# K-harmonic reduction of the two-electron atom and the $K=0$ bound

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, with energies in hartree. Two electrons at $\mathbf r_1,\mathbf r_2$ move about a fixed point nucleus of charge $Z\ge 1$. The Hamiltonian is nonrelativistic and spin-free:

$$H=-\tfrac12(\Delta_1+\Delta_2)+V,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2|.$$

By Kato's theorem $H$ is self-adjoint and bounded below. Let $E_0$ be the lowest point of its spectrum. The variational principle states that every normalised $\Phi$ with finite kinetic energy obeys

$$E_0\le \mathcal E[\Phi]=\tfrac12\int|\nabla\Phi|^2\,d^6R+\int V|\Phi|^2\,d^6R ,$$

where $\nabla$ is the gradient in the six coordinates $(\mathbf r_1,\mathbf r_2)$.

**Claim.** Trial functions that depend on $\rho=\sqrt{r_1^2+r_2^2}$ alone give

$$E_0\le-\frac{2C^2}{25},\qquad C=\frac{32Z-8\sqrt2}{3\pi}.$$

## 2. Polar coordinates in six dimensions

Put $r_1=\rho\cos\alpha$ and $r_2=\rho\sin\alpha$, with $0\le\alpha\le\pi/2$. The directions $\hat{\mathbf r}_1,\hat{\mathbf r}_2$ are kept. Since $dr_1dr_2=\rho\,d\rho\,d\alpha$,

$$d^6R=r_1^2r_2^2\,dr_1dr_2\,d\hat r_1d\hat r_2=\rho^5d\rho\,d\Omega,\qquad d\Omega=\sin^2\!\alpha\cos^2\!\alpha\,d\alpha\,d\hat r_1d\hat r_2 .$$

With $\int_0^{\pi/2}\sin^2\!\alpha\cos^2\!\alpha\,d\alpha=\pi/16$, the area of the unit sphere $S^5$ is $(4\pi)^2\pi/16=\pi^3$. Averages over it are written $\langle f\rangle=\pi^{-3}\int f\,d\Omega$.

For the Laplacian, start from

$$\Delta_1+\Delta_2=\sum_{i=1,2}\Big(\partial_{r_i}^2+\frac2{r_i}\partial_{r_i}-\frac{\boldsymbol\ell_i^2}{r_i^2}\Big).$$

The second derivatives form a plane Laplacian in $(r_1,r_2)$:

$$\partial_{r_1}^2+\partial_{r_2}^2=\partial_\rho^2+\frac1\rho\partial_\rho+\frac1{\rho^2}\partial_\alpha^2 .$$

The first derivatives are $\partial_{r_1}=\cos\alpha\,\partial_\rho-\rho^{-1}\sin\alpha\,\partial_\alpha$ and $\partial_{r_2}=\sin\alpha\,\partial_\rho+\rho^{-1}\cos\alpha\,\partial_\alpha$. Hence

$$\frac2{r_1}\partial_{r_1}+\frac2{r_2}\partial_{r_2}=\frac4\rho\partial_\rho+\frac2{\rho^2}(\cot\alpha-\tan\alpha)\partial_\alpha ,$$

and $\cot\alpha-\tan\alpha=2\cot2\alpha$. Adding the parts gives

$$\Delta_1+\Delta_2=\partial_\rho^2+\frac5\rho\partial_\rho-\frac{\Lambda^2}{\rho^2},\qquad
\Lambda^2=-\partial_\alpha^2-4\cot2\alpha\,\partial_\alpha+\frac{\boldsymbol\ell_1^2}{\cos^2\alpha}+\frac{\boldsymbol\ell_2^2}{\sin^2\alpha}.$$

## 3. Hyperspherical harmonics

Let $P$ be a homogeneous polynomial of degree $K$ in the six coordinates with $(\Delta_1+\Delta_2)P=0$. Write $P=\rho^KY$, where $Y$ is a function on $S^5$. Then

$$0=\rho^{K-2}\big[K(K+4)-\Lambda^2\big]Y\quad\Rightarrow\quad \Lambda^2Y=K(K+4)Y .$$

These $Y$ are the K-harmonics. By the standard completeness theorem for harmonic polynomials, their restrictions to $S^5$ span $L^2(S^5)$. Choose an orthonormal basis $Y_\nu$, where $\nu$ stands for $K$ and the labels that distinguish harmonics of equal $K$. The constant harmonic is $Y_0=\pi^{-3/2}$.

*Explicit case $\ell_1=\ell_2=0$.* Set $Y=g(\alpha)/\sin2\alpha$. Because

$$\partial_\alpha^2Y+4\cot2\alpha\,\partial_\alpha Y=\frac{1}{\sin^22\alpha}\,\partial_\alpha\big(\sin^22\alpha\,\partial_\alpha Y\big)=\frac{g''+4g}{\sin2\alpha},$$

the eigenvalue equation becomes $-g''=(K+2)^2g$. Regularity at $\alpha=0$ selects $g=\sin(K+2)\alpha$, and regularity at $\alpha=\pi/2$ requires even $K$:

$$Y\propto\frac{\sin(K+2)\alpha}{\sin2\alpha},\qquad K=0,2,4,\dots$$

## 4. The coupled radial equations

The Coulomb potential is homogeneous of degree $-1$, so $V=W(\Omega)/\rho$. Each term of $W$ is square integrable on $S^5$: for instance, $1/\cos^2\alpha$ is integrable with the weight $\sin^2\!\alpha\cos^2\!\alpha$. The term $1/r_{12}$ reduces to the same case by the rotation in Section 5.

For a bound state write

$$\Psi=\rho^{-5/2}\sum_\nu u_\nu(\rho)Y_\nu(\Omega).$$

The power removes the first derivative:

$$\rho^{5/2}\Big(\partial_\rho^2+\frac5\rho\partial_\rho\Big)\rho^{-5/2}u=u''-\frac{15}{4\rho^2}u .$$

The centrifugal numerator is $K(K+4)+\tfrac{15}4=(K+2)^2-\tfrac14$. Projecting $H\Psi=E\Psi$ on $Y_\nu$ yields

$$\Big[-\frac12\frac{d^2}{d\rho^2}+\frac{(K+2)^2-\frac14}{2\rho^2}\Big]u_\nu-\frac1\rho\sum_{\nu'}C_{\nu\nu'}u_{\nu'}=E\,u_\nu,\qquad C_{\nu\nu'}=-\int Y_\nu^*WY_{\nu'}\,d\Omega .$$

The sum converges by Parseval's relation, since $WY_\nu$ lies in $L^2(S^5)$. The six-dimensional problem is now a set of ordinary differential equations with constant coupling coefficients. The diagonal coefficient for $K=0$ is

$$C\equiv C_{00}=-\langle W\rangle .$$

## 5. The average of the potential

**Nuclear attraction.** With the normalised weight $(16/\pi)\sin^2\!\alpha\cos^2\!\alpha$,

$$\Big\langle\frac{\rho}{r_1}\Big\rangle=\frac{16}\pi\int_0^{\pi/2}\sin^2\!\alpha\cos\alpha\,d\alpha=\frac{16}{3\pi}.$$

The substitution $\alpha\to\pi/2-\alpha$ gives the same value for $\rho/r_2$.

**Repulsion, by rotation.** The map

$$\mathbf s=\frac{\mathbf r_1-\mathbf r_2}{\sqrt2},\qquad \mathbf t=\frac{\mathbf r_1+\mathbf r_2}{\sqrt2}$$

is orthogonal in $\mathbb R^6$. It preserves $\rho$ and the measure on $S^5$, so $\langle\rho/s\rangle=16/(3\pi)$. As $r_{12}=\sqrt2\,s$,

$$\Big\langle\frac{\rho}{r_{12}}\Big\rangle=\frac1{\sqrt2}\,\frac{16}{3\pi}=\frac{8\sqrt2}{3\pi}.$$

**Repulsion, by Legendre polynomials.** Let $\theta$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let $r_<,r_>$ be the smaller and larger radius. For $r_1\ne r_2$,

$$\frac1{r_{12}}=\sum_{l\ge0}\frac{r_<^l}{r_>^{l+1}}P_l(\cos\theta).$$

Orthogonality to $P_0$ leaves $1/r_>$ after the average over directions. The two halves of the $\alpha$ interval contribute equally:

$$\Big\langle\frac{\rho}{r_{12}}\Big\rangle=\frac{32}\pi\int_0^{\pi/4}\sin^2\!\alpha\cos\alpha\,d\alpha=\frac{32}{3\pi}\Big(\frac1{\sqrt2}\Big)^3=\frac{8\sqrt2}{3\pi}.$$

Both routes agree. Therefore

$$C=2Z\,\frac{16}{3\pi}-\frac{8\sqrt2}{3\pi}=\frac{32Z-8\sqrt2}{3\pi},$$

which is positive for $Z\ge1$.

**A coupling out of $K=0$.** The polynomial $\mathbf r_1\cdot\mathbf r_2$ is harmonic and has degree 2, so $\sin\alpha\cos\alpha\cos\theta$ is an unnormalised $K=2$ harmonic. The nuclear terms do not couple it to the constant, because they are independent of $\theta$. The $l=1$ term of the repulsion does. Using $\tfrac12\int_{-1}^1x^2dx=\tfrac13$,

$$\Big\langle\sin\alpha\cos\alpha\cos\theta\,\frac{\rho}{r_{12}}\Big\rangle=\frac{32}{3\pi}\int_0^{\pi/4}\sin^4\!\alpha\cos\alpha\,d\alpha=\frac{4\sqrt2}{15\pi}\ne0 .$$

The $K=0$ equation is thus a truncation of the coupled set.

## 6. Minimisation in the $K=0$ sector

Take $\Phi=\pi^{-3/2}\rho^{-5/2}u(\rho)$ with real $u$ and $\int_0^\infty u^2d\rho=1$. The energy functional contains the diagonal coefficient $C$ and no other coupling:

$$\mathcal E[u]=\int_0^\infty\Big[\frac12u'^2+\frac{15}{8\rho^2}u^2-\frac C\rho u^2\Big]d\rho .$$

Complete the square with

$$w=\frac5{2\rho}-\kappa,\qquad \kappa=\frac{2C}5 .$$

First let $\rho^{-5/2}u$ be smooth with compact support in $\mathbb R^6$. Then $wu^2$ vanishes at both ends, and integration by parts gives

$$\int_0^\infty(u'-wu)^2d\rho=\int_0^\infty\big[u'^2+(w^2+w')u^2\big]d\rho .$$

Here

$$w^2+w'=\frac{25}{4\rho^2}-\frac{5\kappa}\rho+\kappa^2-\frac5{2\rho^2}=\frac{15}{4\rho^2}-\frac{2C}\rho+\kappa^2 .$$

Half of this identity reads

$$\mathcal E[u]=\frac12\int_0^\infty(u'-wu)^2d\rho-\frac{\kappa^2}2\ \ge\ -\frac{\kappa^2}2=-\frac{2C^2}{25}.$$

Such functions are dense, in the norm of the energy form, among radial functions of finite kinetic energy, so the inequality extends to all of these. Equality requires $u'=wu$, which integrates to

$$u\propto\rho^{5/2}e^{-\kappa\rho},\qquad \Phi_0=N e^{-\kappa\rho}.$$

This function is normalisable because $\kappa>0$. The condition $N^2\pi^3\int_0^\infty\rho^5e^{-2\kappa\rho}d\rho=1$ fixes

$$N^2=\frac{8\kappa^6}{15\pi^3}.$$

**Direct check.** For $\Phi_0$ one has $|\nabla\Phi_0|^2=\kappa^2\Phi_0^2$, so the mean kinetic energy is $\kappa^2/2$. The radial integrals give

$$\overline{\rho^{-1}}=2\kappa\,\frac{4!}{5!}=\frac{2\kappa}5 .$$

The energy is then $\kappa^2/2-2C\kappa/5$. Its minimum over $\kappa$ lies at $\kappa=2C/5$ and equals $-2C^2/25$.

**Admissibility.** $\Phi_0$ is symmetric under exchange of the electrons. Multiplied by the antisymmetric spin singlet it satisfies the Pauli principle. The variational principle now gives

$$\boxed{E_0\le-\frac{2C^2}{25},\qquad C=\frac{32Z-8\sqrt2}{3\pi}}$$

The inequality is strict. Equality would make $\Phi_0$ an eigenfunction of $H$. Then $V=E_0+(\Delta_1+\Delta_2)\Phi_0/(2\Phi_0)$ would depend on $\rho$ alone, whereas $V$ varies with $\alpha$ and $\theta$ at fixed $\rho$.

The $K=0$ bound is compared with the hydrogenic energy $-Z^2/2$ of a one-electron ion and a distant electron at rest; both are divided by $Z^2$ and plotted against $Z$, taken as continuous, for a fixed nucleus. The bound lies above this threshold at $Z=1$ and crosses it at $Z=$ 1.34. From $Z=2$ on it therefore proves that the two-electron atom is stable against loss of an electron, while for $Z=1$ it leaves the question open.

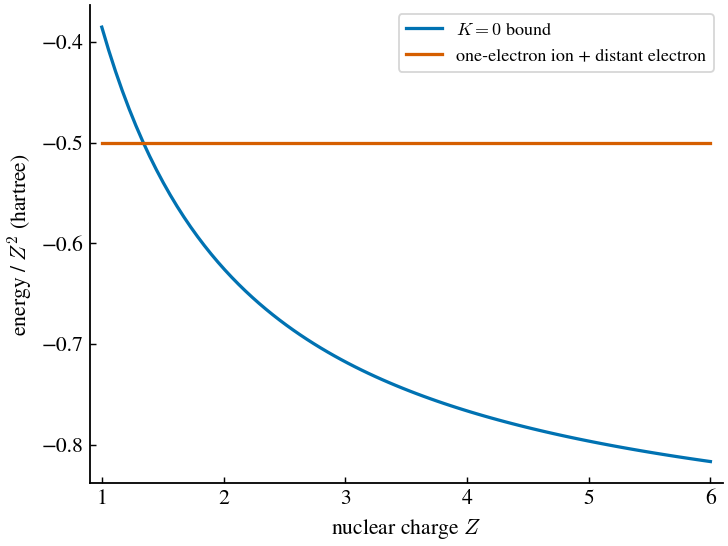

## 7. Three mobile particles

Let the particles have masses $m_i$ (in units of $m_e$), charges $q_i$ (in units of $e$) and positions $\mathbf r_i$, $i=1,2,3$. Let $M=m_1+m_2+m_3$ and let $\mathbf R$ be the centre of mass. For a pair $(i,j)$ with third particle $k$ define

$$\mathbf x=\mathbf r_i-\mathbf r_j,\quad \mathbf y=\mathbf r_k-\frac{m_i\mathbf r_i+m_j\mathbf r_j}{m_i+m_j},\quad
\mu_{ij}=\frac{m_im_j}{m_i+m_j},\quad \nu_k=\frac{m_k(m_i+m_j)}M .$$

Splitting off first the centre of mass of the pair and then that of all three particles gives

$$\sum_{n=1}^3m_nr_n^2=MR^2+\mu_{ij}x^2+\nu_ky^2 .$$

Define the mass-scaled Jacobi vectors $\boldsymbol\xi=\sqrt{\mu_{ij}}\,\mathbf x$ and $\boldsymbol\eta=\sqrt{\nu_k}\,\mathbf y$. The linear map from $(\sqrt{m_n}\,\mathbf r_n)$ to $(\sqrt M\,\mathbf R,\boldsymbol\xi,\boldsymbol\eta)$ preserves the sum of squares. It is orthogonal and leaves the Laplacian in $\mathbb R^9$ unchanged:

$$-\sum_n\frac{\Delta_{\mathbf r_n}}{2m_n}=-\frac{\Delta_{\mathbf R}}{2M}-\frac12(\Delta_{\boldsymbol\xi}+\Delta_{\boldsymbol\eta}).$$

Drop the centre-of-mass term. The internal kinetic energy has the form of Section 1, with

$$\rho^2=\xi^2+\eta^2=\sum_nm_n|\mathbf r_n-\mathbf R|^2 .$$

This sum does not depend on which pair was chosen. The Jacobi sets of different pairs are therefore related by orthogonal maps of $\mathbb R^6$, and $\langle\rho/\xi\rangle=16/(3\pi)$ holds in each set. From $1/r_{ij}=\sqrt{\mu_{ij}}/\xi$ it follows that

$$C=-\frac{16}{3\pi}\sum_{i<j}q_iq_j\sqrt{\mu_{ij}} .$$

For $C>0$ Section 6 applies unchanged and the internal ground-state energy obeys $E_0\le-2C^2/25$. Setting $m_1=m_2=1$, $q_1=q_2=-1$, $q_3=Z$ and $m_3\to\infty$ gives $\mu_{13}=\mu_{23}=1$ and $\mu_{12}=\tfrac12$, which restores the $C$ of the atom.

## 8. Numerical illustration: the positronium negative ion

Particles 1 and 2 are electrons and particle 3 is a positron. All masses are 1 and the charges are $-1,-1,+1$. For the electron pair,

$$\mu_{12}=\tfrac12,\quad\nu_3=\tfrac23,\quad \boldsymbol\xi=\frac{\mathbf x}{\sqrt2},\quad\boldsymbol\eta=\sqrt{\tfrac23}\,\mathbf y .$$

Every pair has reduced mass $\tfrac12$. Two attractions and one repulsion leave

$$C=\frac{16}{3\pi}\,\frac1{\sqrt2}\,(1+1-1)=\frac{8\sqrt2}{3\pi}.$$

**Check of one attraction in these coordinates.** From $\mathbf r_3-\mathbf r_1=\mathbf y-\mathbf x/2$, the Legendre expansion gives the directional average $1/\max(y,x/2)$ for $1/r_{13}$. Put $\xi=\rho\cos\alpha$ and $\eta=\rho\sin\alpha$. Then $y=\sqrt{3/2}\,\rho\sin\alpha$ and $x/2=\rho\cos\alpha/\sqrt2$, which are equal at $\alpha=\pi/6$. Hence

$$\Big\langle\frac\rho{r_{13}}\Big\rangle=\frac{16}\pi\Big[\sqrt2\int_0^{\pi/6}\!\sin^2\!\alpha\cos\alpha\,d\alpha+\sqrt{\tfrac23}\int_{\pi/6}^{\pi/2}\!\sin\alpha\cos^2\!\alpha\,d\alpha\Big]
=\frac{16}\pi\Big[\frac{\sqrt2}{24}+\frac{\sqrt2}8\Big]=\frac{8\sqrt2}{3\pi},$$

as the rotation argument requires.

**Values.**

| Quantity | Formula | Value (atomic units) |
|---|---|---|
| Coulomb coefficient | $C$ | 1.200 |
| Decay constant | $\kappa=2C/5$ | 0.4802 |
| Mean kinetic energy | $\kappa^2/2$ | 0.1153 |
| Mean potential energy | $-2C\kappa/5$ | −0.2306 |
| $K=0$ upper bound | $-2C^2/25$ | −0.1153 |

The bound corresponds to −3.137 eV, measured from three separated particles at rest.

A positronium atom and a distant electron, both at rest, have the energy $-\mu_{13}/2=-\tfrac14$ hartree by the hydrogenic formula. The $K=0$ bound lies above this threshold. It proves that the internal ground-state energy is negative, but it does not prove that the ion is stable against loss of an electron.